# Andersen local force theorem: limits and scaling of partial pressures

## Statement

The premises are nonrelativistic, spin-unpolarised Kohn–Sham theory at zero temperature, the local density approximation, and a ground state that varies differentiably with the perturbation. An electron has potential energy $v=v_{es}+\mu_{xc}$. Here $v_{es}$ is electrostatic, $\mu_{xc}=d(n\epsilon_{xc})/dn$, and $\epsilon_{xc}$ is the exchange–correlation energy per electron at density $n$.

**Force theorem.** Divide the system into regions whose boundaries avoid the nuclei. Displace each rigidly, with its nuclei, density and potential frozen. Give the gaps the potential $v_{es}+\epsilon_{xc}$, counting overlaps as negative gaps, and add any external perturbation to the frozen potential. To first order,

$$\delta E=\delta\sum_{\rm occ}e_i+\delta E_{es},\tag{1}$$

where $e_i$ are the eigenvalues and $\delta E_{es}$ is the change of the Coulomb interaction between the frozen regions. At fixed electron number $N$, with density of states $g$ including spin,

$$\delta\sum_{\rm occ}e_i=\delta\int^{E_F}(e-E_F)\,g(e)\,de,\tag{2}$$

where $E_F$ keeps its unperturbed value.

**Partial pressures.** In the atomic-sphere approximation (ASA) for one atom per cell, the cell becomes a neutral sphere of radius $S$ and volume $V=4\pi S^3/3$, with spherical $n$ and $v$. The radial solutions obey $\int_0^S\phi_l^2r^2dr=1$. The levels are fixed by the logarithmic derivatives $D_l(e)=S\phi_l'(S)/\phi_l(S)$ and by structure constants independent of $S$. Define $A_l(e)=S^3\phi_l^2(S)$ and $\epsilon_S=\hbar^2/2mS^2$, with $m$ the electron mass. Then $P=-dE/dV=\sum_lP_l$, with

$$3P_lV=\int^{E_F}g_l\,\Pi_l\,de,\qquad \Pi_l=A_l\left[\epsilon_S(D_l-l)(D_l+l+1)+e-\epsilon_{xc}\right].\tag{3}$$

Here $g_l$ is the $l$-projected density of states per atom, and $\epsilon_{xc}$ is taken at $r=S$.

**Scale.** Measuring energies in $\epsilon_S$ makes each $P_l$ a dimensionless number times

$$P_0=\frac{\epsilon_S}{3V}=\frac{\hbar^2}{8\pi mS^5}.$$

At fixed dimensionless band parameters, all partial pressures therefore scale as $S^{-5}$.

## Proof

Treat $v$ and $n$ as independent in

$$\mathcal E[v,n]=\sum_{\rm occ}e_i[v]-\int nv\,d^3r+U[n]+\int n\epsilon_{xc}\,d^3r,$$

where $U$ is the Coulomb energy of electrons and nuclei. The derivative with respect to $v$ is the output density minus $n$. The derivative with respect to $n$ is $v_{es}+\mu_{xc}-v$. Both vanish at self-consistency, where $\mathcal E=E$. Relaxation of the potential thus cancels against double counting, and trial functions with first-order errors give $E$ correctly to first order.

Choose the frozen functions, continued smoothly across the gaps. Within each region, $\int nv$, the exchange–correlation energy and the Coulomb self-energy are unchanged. A gap of volume $\delta V$ adds $n(v_{es}+\epsilon_{xc}-v)\,\delta V$. By first-order perturbation theory, this equals the shift of the eigenvalue sum when the gap potential changes from $v$ to $v_{es}+\epsilon_{xc}$. The direct energy of an external perturbation cancels its contribution to $-\int nv$. This proves (1).

For (2), write $\sum e_i=\Omega+E_FN$ with $\Omega=\int^{E_F}(e-E_F)g\,de$. Since $\partial\Omega/\partial E_F=-N$, the terms in $\delta E_F$ cancel.

For (3), neutrality gives $\delta E_{es}=0$ and $v_{es}(S)=0$, so the shell added by $\delta S$ carries the potential $\epsilon_{xc}$. The radial equation in that shell, and the Wronskian of $\phi_l$ with its energy derivative, give

$$S\frac{\partial D_l}{\partial S}=-(D_l-l)(D_l+l+1)-\frac{e-\epsilon_{xc}}{\epsilon_S},\qquad \frac{\partial D_l}{\partial e}=-\frac1{\epsilon_SA_l}.\tag{4}$$

At fixed $D_l$, therefore, $\delta e=-\Pi_l\,\delta\ln S$. The expansion acts on channel $l$ as a potential shift of this size, so each level moves by the mean of these shifts, weighted by its $l$ characters. Summing over occupied levels, with $\delta E=-3PV\,\delta\ln S$, gives (3).

## Size of the perturbation

Let a potential of strength $\lambda$ couple to one density coordinate with unperturbed value $x_0$ and change $\delta x$. Assume that a potential change $u$ alters the eigenvalue sum by $x_0u-\chi u^2/2$, with $\chi>0$, and that the interaction energy has curvature $K\ge0$. Then

$$\delta\mathcal E=\lambda x_0-\tfrac12\chi u^2+(\lambda-u)\,\delta x+\tfrac12K\,\delta x^2.$$

With $k=K\chi$, the stationary point is $u=\lambda/(1+k)$, $\delta x=-\chi u$, and

$$\delta E=\lambda x_0-\frac{\chi\lambda^2}{2(1+k)}.$$

The frozen choice $u=\lambda$, $\delta x=0$ reproduces the linear term but lacks the factor $1/(1+k)$ in the quadratic one. That factor is $1-k+O(k^2)$ for weak screening and $k^{-1}-k^{-2}+O(k^{-3})$ for strong screening, with crossover at $k=1$. The linear term dominates for $|\lambda|\ll2|x_0|(1+k)/\chi$.

## The s and p channels

Assume a band starting at $E_l$ and holding $N_l$ electrons, with

$$D_l=l-t,\qquad t=\frac{e-E_l}{a_l\epsilon_S},\qquad g_l\propto t^{\,l+1/2}.$$

The dimensionless parameters are the boundary weight $a_l>0$, the offset $\eta_l=(E_l-\epsilon_{xc})/\epsilon_S$, and the value $\tau_l$ of $t$ at $E_F$. The pressure is

$$\frac{P_l}{P_0}=N_la_l\left(\eta_l+b_l\tau_l+c_l\tau_l^2\right),\tag{5}$$

$$b_l=(a_l-2l-1)\frac{2l+3}{2l+5},\qquad c_l=\frac{2l+3}{2l+7}.$$

To derive it, note that (4) gives $A_l=a_l$, so $\Pi_l=a_l\epsilon_S[\eta_l+(a_l-2l-1)t+t^2]$. The occupied average of $t^j$ is $\tau_l^j(2l+3)/(2l+3+2j)$.

For $\eta_l>0$ and $b_l>0$ the pressure is positive, with these regimes:

- **Small $\tau_l$.** The offset term leads, with relative correction $b_l\tau_l/\eta_l$.
- **Large $\tau_l$.** The quadratic term leads, with relative correction $b_l/(c_l\tau_l)$.
- **Crossovers.** If $\eta_l/b_l<b_l/c_l$, the linear term is the largest between these two values of $\tau_l$.

A flat potential has $E_l=v$ and $\phi_l\propto r^l$ at that energy, so $a_l=2l+3$. The linear term of $\Pi_l$ becomes the free-electron virial $2(e-v)$. The s offset term becomes $(N_s/V)(\mu_{xc}-\epsilon_{xc})$, the fraction $N_s/N$ of the exchange–correlation pressure $n(\mu_{xc}-\epsilon_{xc})$ of a uniform gas with density $n=N/V$.

## The d channel

Assume ten states spread uniformly over $-1\le t\le1$ about a centre $C$, where now

$$\frac{D_2+3}{D_2-2}=t=\frac{e-C}{5a\epsilon_S}.$$

The width is $W=10a\epsilon_S$. The parameters are $a>0$, the offset $\eta=(C-\epsilon_{xc})/\epsilon_S$, and the filling $f=N_d/10=1-q$. The pressure is

$$\frac{P_d}{P_0}=50a\,G,\qquad G=G_0-aH,\tag{6}$$

$$G_0=-5fq+\tfrac{4}{15}\eta(1-q^3),\qquad H=2(1-q^4)-\tfrac43(1-q^3).$$

Indeed, (4) gives $A_2=a(1-t)^2$, so $\Pi_2=5a\epsilon_S[5t+(1-t)^2(\eta/5+at)]$. Integration with $g_2\,de=5\,dt$ from $-1$ to $2f-1$ yields (6). For $f>0$, $H$ is positive because $q^4\le q^3<1$.

**Width.** For small $a$ and $G_0\ne0$, $P_d\simeq50aG_0P_0$, with relative correction $-aH/G_0$. For large $a$, $P_d\simeq-50a^2HP_0$, with relative correction $-G_0/(aH)$. The crossover is $a_*=|G_0|/H$.

**Offset.** When $\eta$ and $a$ both tend to zero, $\Pi_2\to5(e-C)$. The frozen width then scales as $S^{-5}$, and the bonding term $3P_dV=-25Wfq$ remains. For large $\eta$ the repulsive term proportional to $\eta$ leads. The pressure changes sign at

$$\eta_c=\frac{15\,(5fq+aH)}{4(1-q^3)}.$$

**Filling.** Expansion of (6) at the two ends of the band gives

$$G=\left(\tfrac45\eta-5-4a\right)f+\left(5-\tfrac45\eta+8a\right)f^2+O(f^3),$$

$$G=5q_0-5q+5q^2+O(q^3),\qquad q_0=\frac{4\eta-10a}{75}.$$

For $5a/2<\eta<25/4+5a$, a nearly empty band therefore has negative pressure and a full band positive pressure. For small $q_0$ the sign changes at

$$f_*=1-q_0-q_0^2+O(q_0^3).\tag{7}$$

## Numbers for a model of Mo

Take six valence electrons, with core states assumed to vanish at $S$. The radius $S$ = 1.55 Å and the first three numerical columns below are assumed, so the pressures belong to the model. The scales are $\epsilon_S$ = 1.59 eV and $P_0$ = 5.43 GPa, and $W$ = 7.93 eV.

The common Fermi level obeys $(E_F-\epsilon_{xc})/\epsilon_S=\eta+5a(2f-1)$ = 3.75, which fixes $\tau_s$ and $\tau_p$.

| Channel | Electrons | Boundary weight | Offset | Pressure (GPa) |
|---|---|---|---|---|
| s | 0.7 | 3 | 1 | 28.1 |
| p | 0.8 | 5 | 2 | 55.8 |
| d | 4.5 | 0.5 | 4 | -95.2 |

The s channel has $\tau_s$ = 0.917, between its crossovers 0.833 and 2.80, so its linear term is the largest. The p channel has $\tau_p$ = 0.350, below its first crossover 1.40, so its offset term is the largest.

The d pressure consists of -168.0 GPa from bonding, 120.7 GPa from the offset and -47.9 GPa from the $a^2$ term. The band lies near the width crossover, $a_*$ = 0.494. Its pressure would vanish at $\eta_c$ = 7.15, or, at the assumed offset, at filling 0.824; the expansion (7) gives 0.832.

The filling $f$ runs from an empty to a full band in the plot of the d pressure (6), drawn for four offsets at fixed $a$ = 0.5 and $S$ = 1.55 Å. At the assumed offset $\eta$ = 4 the pressure passes through a negative minimum and turns positive at $f_*$, while raising the offset to $\eta_c$ = 7.15 moves this zero to the filling of the Mo model, $f$ = 0.45. The outer curves, $\eta=5a/2$ = 1.25 and $\eta=25/4+5a$ = 8.75, are the limits at which the zero reaches the full and the empty band, respectively.

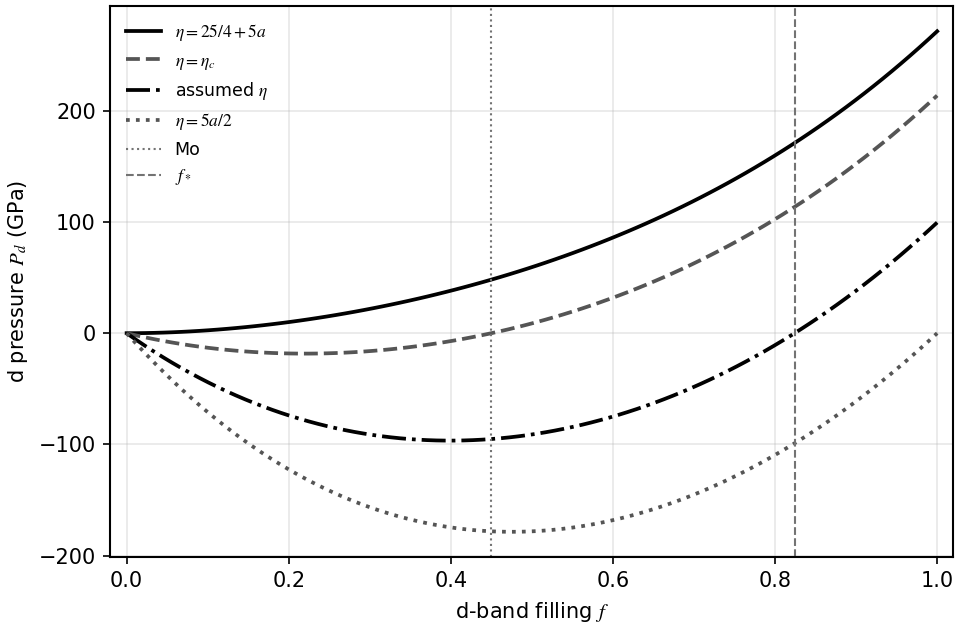

The net pressure is $P$ = -11.3 GPa. The compiled room-temperature values for bcc Mo listed by Blaschke, $C_{11}$ = 463.7 GPa and $C_{12}$ = 157.8 GPa, give the bulk modulus $B=(C_{11}+2C_{12})/3$ = 259.8 GPa. If the model is given this stiffness, its pressure vanishes, to first order in $P/B$, after a change of radius $\delta S/S=P/3B$ = −1.5 %.